# Where to park the Zeeman difference

Two electron spins in neighbouring quantum dots are to make a controlled-Z gate from one square exchange pulse, with exchange $J = 10$ MHz and duration $t = 50$ ns. You may choose $\delta$, the difference between their Zeeman frequencies, up to 45 MHz, but the hardware only places it within ±1 MHz of the target. The pulse may contribute an average infidelity of at most $10^{-3}$.

Your quick test is a count: prepare 01, apply the pulse, and see how often 10 comes out. Choose $\delta$, and set the pass mark for the count. The curves are calculated for an ideal pulse.

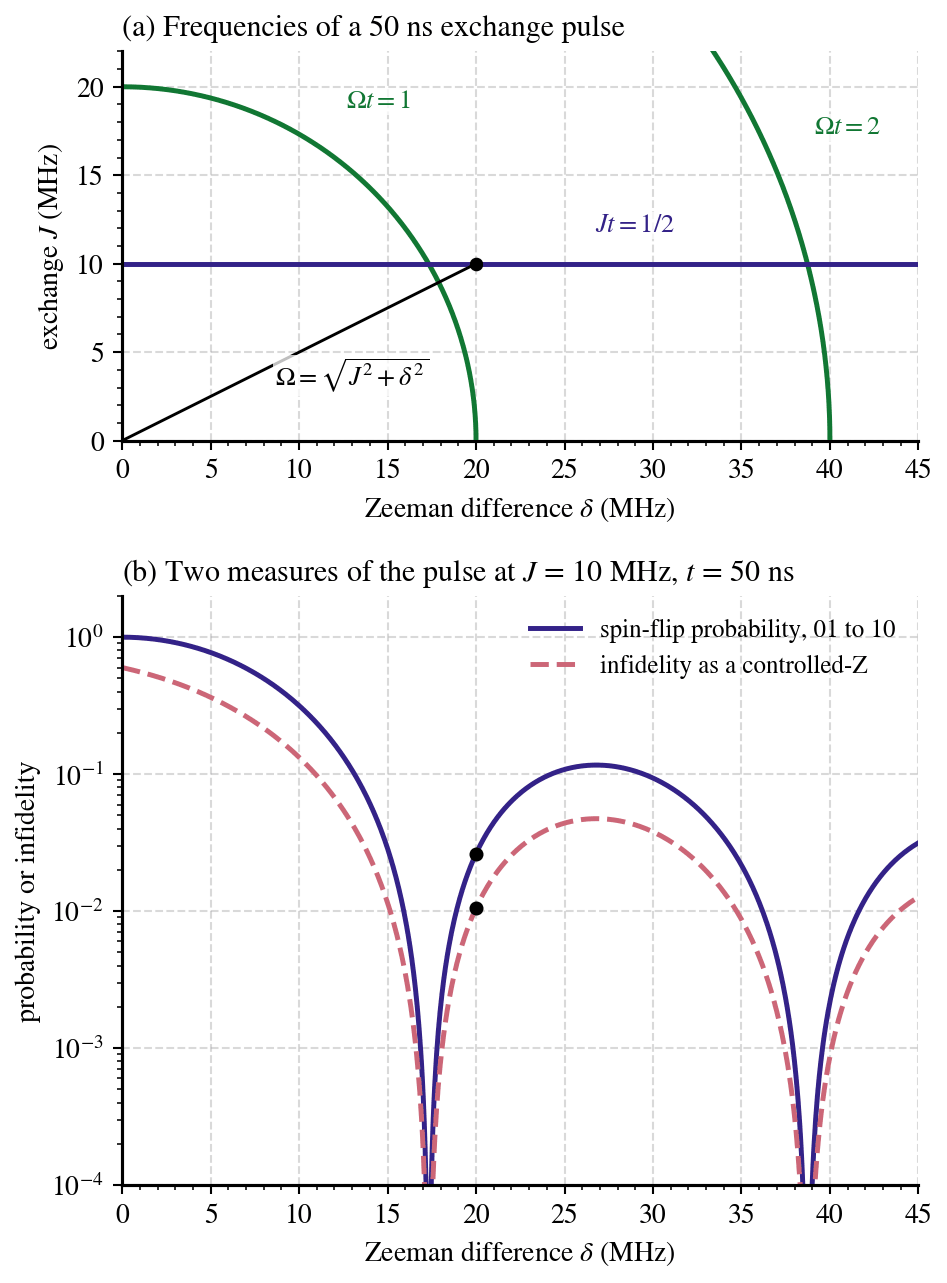

## From flips to infidelity

Infidelity averages over all input states, whereas the count uses just one. Panel (b) links them. Around and between the two dips, the solid and dashed curves keep a nearly constant vertical distance, which on a logarithmic axis means a constant ratio. The black points give it:

$$\frac{0.0105}{0.026} \approx 0.4$$

The factor has a simple origin. For a small flip probability $p$, only two of the four basis states can flip, which gives $p/2$. Averaging over all inputs, superpositions included, multiplies this by $4/5$.

The pass mark is therefore $10^{-3}/0.4 = 2.5\times10^{-3}$, or 25 flips in 10,000 runs, assuming perfect preparation and readout.

## Choosing the dip

Follow the $10^{-3}$ gridline in panel (b) and measure the width of each dip between the dashed branches. A ±1 MHz placement needs a window 2 MHz wide. Only one dip offers it.

The reason lies in panel (a). The distance from the origin is $\Omega=\sqrt{J^2+\delta^2}$, the frequency at which the pair 01, 10 cycles. On a green arc the pair completes whole cycles and no flip remains. Off the arc, the flip probability is

$$p=\left(\frac{J}{\Omega}\right)^2\sin^2(\pi\Omega t)$$

From the first arc to the second, $\Omega$ doubles and the prefactor falls to a quarter. The same timing error then leaves far fewer flips.

**Choice:** $\delta = 38.7$ MHz, where the blue line meets the second arc. The dashed curve stays below $10^{-3}$ from about 37.4 to 40.1 MHz. That is a margin of 1.3 MHz on either side, against the 1 MHz required.

## What the count relies on

Every point on a green arc gives zero flips, but a controlled-Z also needs the right two-spin phase, which here means staying on the blue line $Jt=1/2$. Slide down the second arc to $J=5$ MHz: the count is still perfect, and the gate is wrong. So calibrate $Jt$ separately before trusting the pass mark.

The margin also assumes that the single-spin rotations accompanying the pulse are matched to the $\delta$ actually obtained. It is a tolerance for placing $\delta$, not for letting it drift afterwards.